Giant-vortex nucleation in a disc or round wire

A round superconductor of radius R sits in a uniform field B along its axis. These problems derive the temperature Tc(B) at which superconductivity first appears on cooling, and end with a model Sn nanowire.

Conventions
- SI units. Φ0 = h/2e, Φ = πR²B, φ = Φ/Φ0 > 0, x = r/R.
- The surface is insulating and the transition is continuous, so Ginzburg-Landau theory is linearised in ψ. Screening currents are quadratic in ψ, so at onset B is the applied field.
- 1/ξ(T)² = (1 − T/Tc0)/ξ(0)², where Tc0 is the zero-field transition temperature.
- Bc2(T) = Φ0/(2πξ(T)²).
- M(a, b, u) is the Kummer function 1 + (a/b)u + a(a+1)u²/(b(b+1)2!) + …
- A prime on f means d/dx. A prime on ε means d/dφ.

PROBLEM 1. From the field equation to one number

Reduce the onset condition to an eigenvalue problem on 0 < x < 1.

Solution
With θ counted in the sense that gives the minus sign below, the linear equation is

(−i∇ − 2πA/Φ0)² ψ = ψ/ξ(T)², with A = Br/2 along θ.

Put ψ = exp(iLθ) f(r), L an integer. The azimuthal part of the bracket becomes L/r − πBr/Φ0. Multiplying the equation by R² gives

−f″ − f′/x + V f = ε f, V = (L/x − φx)², ε = R²/ξ(T)².

An insulating surface carries no normal current. The stated boundary condition sets the radial component of (−i∇ − 2πA/Φ0)ψ to zero, and A has no radial component, so f′(1) = 0.

A factor exp(ikz) would add k²R² to ε, so the lowest state is uniform along the axis. Disc and long wire therefore share the same problem. Let ε_L(φ) be the lowest eigenvalue for given L. Cooling from the normal state meets the smallest ε first:

1 − Tc/Tc0 = (ξ(0)²/R²) · min over L of ε_L(φ).

For L < 0, V = (|L|/x + φx)² exceeds the L = 0 potential φ²x² everywhere. So L ≥ 0 from here on.

PROBLEM 2. The radial states

Solve the radial equation and write the boundary condition.

Solution
Use u = φx² = Φr²/(Φ0R²). The solution regular on the axis is

f = x^L exp(−u/2) M(−ν, L+1, u), ε = 2φ(1 + 2ν).

Here ν need not be an integer, because the boundary at x = 1 fixes it. Since dM(a, b, u)/du = (a/b) M(a+1, b+1, u), the condition f′(1) = 0 reads

(L − φ) M(−ν, L+1, φ) − [2νφ/(L+1)] M(1−ν, L+2, φ) = 0. (1)

The definition of Bc2 gives B/Bc2 = 2φ/ε = 1/(1 + 2ν). A state with ν < 0 thus nucleates above Bc2.

PROBLEM 3. The low-field parabola

Find ε_0 for small φ through order φ⁴.

Solution
At φ = 0 the lowest L = 0 state is f = 1, with ε = 0. Let ⟨q⟩ = 2∫ q x dx, from 0 to 1, be the average over the disc. First-order perturbation theory gives φ²⟨x²⟩ = φ²/2.

For the next order write f = 1 + φ² f₁. Then

f₁″ + f₁′/x = x² − 1/2, so f₁′ = (x³ − x)/4,

which vanishes at x = 1 as required. The second-order coefficient is ⟨(x² − 1/2) f₁⟩. Replacing x² − 1/2 by the left side above and integrating by parts turns it into −⟨f₁′²⟩. Hence

ε_0 = φ²/2 − φ⁴/192 + O(φ⁶).

The leading term gives the parabola

1 − Tc/Tc0 ≈ (ξ(0)²/2R²)(Φ/Φ0)², for L = 0 and small Φ/Φ0.

PROBLEM 4. Where two winding numbers meet

Show that ε_L and ε_(L+1) cross at a flux that satisfies

ε = (φ − L)(φ − L − 1), φ > L + 1. (2)

Solution
First find where a crossing can lie. The potentials for L+1 and L differ by [1 + 2(L − φx²)]/x². For φ ≤ L + 1/2 this is positive inside the disc, so ε_(L+1) > ε_L and there is no crossing.

For φ > L, use the trial function x^L exp(−φx²/2). Integration by parts gives

∫(f′² + V f²) x dx = 2φ ∫ f² x dx + f(1) f′(1),

and f(1) f′(1) = (L − φ) exp(−φ) < 0. Hence ε_L < 2φ and ν < 0. Every term in the series for M(−ν, L+1, u) is then positive.

Now build a neighbour of f_L:

g = f_L′ − (L/x + φx) f_L.

Inserting f_L and using dM(a, b, u)/du − M(a, b, u) = −[(b − a)/b] M(a, b+1, u) gives

g = −2φ [(L+1+ν)/(L+1)] x^(L+1) exp(−u/2) M(−ν, L+2, u).

So g solves the equation for L+1 with the same ν, and therefore the same ε. It is the regular solution up to a factor. A crossing requires g′(1) = 0 in addition to f_L′(1) = 0.

At x = 1 the radial equation gives f_L″ = [(L − φ)² − ε] f_L, and the derivative of L/x + φx is φ − L. Therefore

g′(1) = [(φ − L)² − (φ − L) − ε] f_L(1).

Setting this to zero gives the formula in (2). Since ε > 0 and φ > L, it also gives φ > L + 1. Conversely, when (2) holds, g has zero slope at the rim and no zero for 0 < x ≤ 1, so it is the lowest state for L+1.

PROBLEM 5. One cusp for each step of L

Show that L rises by one at each switch and that Tc(B) has a cusp there. Then compute the first five.

Solution
Existence. At φ = L + 1 the right side of (2) is zero and lies below ε_L. At large φ it grows as φ², while ε_L < 2φ. So the two curves meet.

Slopes. Normalise ∫ f² x dx = 1. Multiply the radial equation by x² f′ and integrate, using f′(1) = 0:

[V(1) − ε] f(1)² = ∫ [2(V − ε) + x ∂V/∂x] f² x dx.

Because x ∂V/∂x = 2(φ ∂V/∂φ − V), and the average of ∂V/∂φ is ε′ by the Hellmann-Feynman theorem,

2(φε′ − ε) = [(L − φ)² − ε] f(1)².

At a crossing, (2) makes the square bracket equal to φ − L for the state L and −(φ − L − 1) for the state L+1. The first is positive and the second negative, so

ε_L′ > ε/φ > ε_(L+1)′.

At every crossing ε_(L+1) passes below ε_L. It cannot return, since a return would need the opposite order of slopes. There is thus one crossing φ_L for each L.

Order. Let P_L = (φ − L)(φ − L − 1). For φ > L + 2 the difference ε_(L+1) − P_(L+1) is positive up to φ_(L+1) and negative beyond. At φ_L we have ε_(L+1) = P_L. If φ_L > L + 2, then P_L > P_(L+1) there, which places φ_L below φ_(L+1). If φ_L ≤ L + 2, the same order follows from φ_(L+1) > L + 2.

The ground state therefore has L = 0 up to φ_0, L = 1 from φ_0 to φ_1, and so on. The slope of Tc(B) jumps upward at each φ_L.

Between φ_(L−1) and φ_L we have φ > L, so M is positive. For L ≥ 1, ψ then has one zero, on the axis, with winding number L. For L ≥ 2 this is the giant vortex.

Numbers. Insert ν = (ε/2φ − 1)/2 and (2) into (1). One equation for φ remains:

0 → 1: φ = 1.924, ε = 1.78, B/Bc2 = 2.17
1 → 2: φ = 3.392, ε = 3.33, B/Bc2 = 2.04
2 → 3: φ = 4.748, ε = 4.80, B/Bc2 = 1.98
3 → 4: φ = 6.046, ε = 6.23, B/Bc2 = 1.94
4 → 5: φ = 7.307, ε = 7.63, B/Bc2 = 1.92

At the first cusp the parabola φ²/2 lies 4.1 percent above ε_0.

The lowest curve switches from L = 0 to L = 1, then to L = 2 and L = 3, at the marked fluxes φ_0, φ_1 and φ_2. Plotted is the lowest eigenvalue ε_L against φ, with L held fixed along each curve. Since 1 − Tc/Tc0 is proportional to the smallest ε_L, these crossings are the cusps of Tc(B).

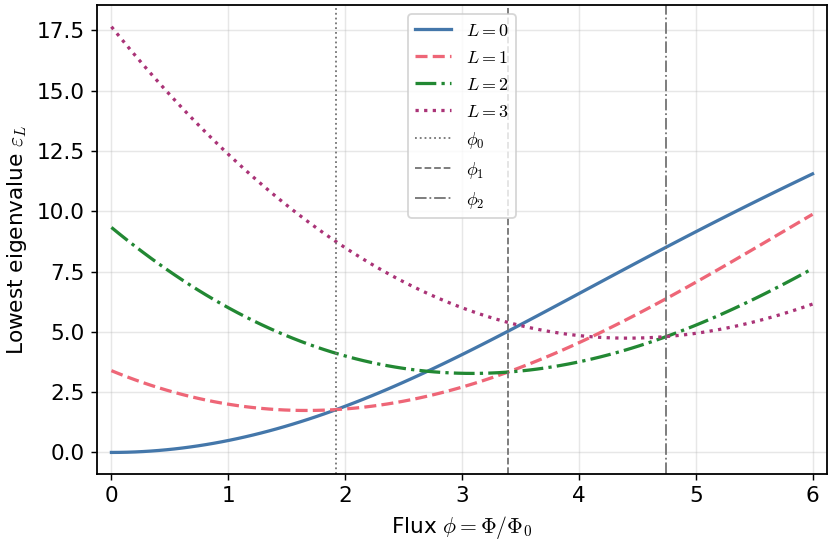

PROBLEM 6. Cusp spacing at high flux

Find the limit of B/Bc2 at the cusps and the leading correction to a spacing of one flux quantum.

Solution
At large φ take a state confined near the rim, with depth t defined by x = 1 − t/√(2φ). Let φ − L be of order √φ. To leading order

L/x − φx = √(2φ) (t − t₀), t₀ = (φ − L)/√(2φ).

Dividing the radial equation by 2φ leaves a half-line problem:

−d²f/dt² + (t − t₀)² f = μ f, df/dt = 0 at t = 0, μ = ε/(2φ).

At a cusp, (2) gives (φ − L)² = 2φμ to leading order, so μ = t₀². With s = t − t₀ and α = (1 − μ)/4, the solution that decays into the metal is

f = exp(−s²/2) [ M(α, 1/2, s²)/Γ(α + 1/2) − (2/Γ(α)) s M(α + 1/2, 3/2, s²) ].

Zero slope at s = −t₀, together with μ = t₀², gives t₀ = 0.7682 and μ = 0.5901 for the lowest state. Hence at the cusps

B/Bc2 → 1/μ = 1.695.

For the spacing, solve (2) for the flux. Since φ > L + 1, the positive root applies:

φ_L = L + 1/2 + √(ε + 1/4).

Take ε/φ at the cusps to have an expansion in powers of 1/√φ, starting with 2μ. Then √(ε + 1/4) = √(2μφ) + constant + O(1/√φ). The constant cancels between neighbouring cusps:

φ_(L+1) − φ_L = 1 + √(2μ) (√φ_(L+1) − √φ_L) + O(φ^(−3/2)).

The spacing is 1 to leading order, so the difference of the roots is 1/(2√φ) + O(1/φ). In terms of flux,

ΔΦ = Φ0 [1 + √(μ/2) (Φ0/Φ)^(1/2) + O(Φ0/Φ)], √(μ/2) = 0.543.

As a check, (1) and (2) give a spacing of 1.0540 Φ0 between the cusps that end L = 100 and L = 101. The first two terms of the formula give 1.0512 Φ0 at the mean flux of the pair.

PROBLEM 7. A model Sn nanowire

A long, round Sn nanowire serves as a vertical superconducting interconnect in an insulating dielectric. Its radius is 150 nm and the field is axial. The model assumes ξ(0) = 20 nm and Tc0 = 4 K. Find the cusps of Tc(B), then the winding number and Tc at B = 80 mT.

Solution
The insulating side wall gives f′(1) = 0, and by Problem 1 the lowest state is uniform along the wire. The results for the disc therefore apply directly.

One flux quantum through the cross-section corresponds to B₁ = Φ0/(πR²) = 29.3 mT. The temperature scale is Tc0 ξ(0)²/R² = 71.1 mK. Each cusp lies at B = φ_L B₁ and Tc = Tc0 − ε Tc0 ξ(0)²/R²:

0 → 1: B = 56.3 mT, Tc = 3.874 K
1 → 2: B = 99.2 mT, Tc = 3.763 K
2 → 3: B = 139 mT, Tc = 3.658 K
3 → 4: B = 177 mT, Tc = 3.557 K
4 → 5: B = 214 mT, Tc = 3.458 K

At 80 mT the flux is φ = 2.73. This lies between φ_0 and φ_1, so the wire nucleates with L = 1: one vortex line along the axis. Equation (1) with L = 1 gives ε = 2.37, and

Tc = Tc0 [1 − ε ξ(0)²/R²] = 3.832 K.

Raising the field past φ_1 B₁ changes the nucleating state to L = 2, a giant vortex with two quanta of winding around the wire axis. These fields and temperatures belong to the model with its assumed ξ(0) and Tc0. The flux ratios φ_L contain neither parameter.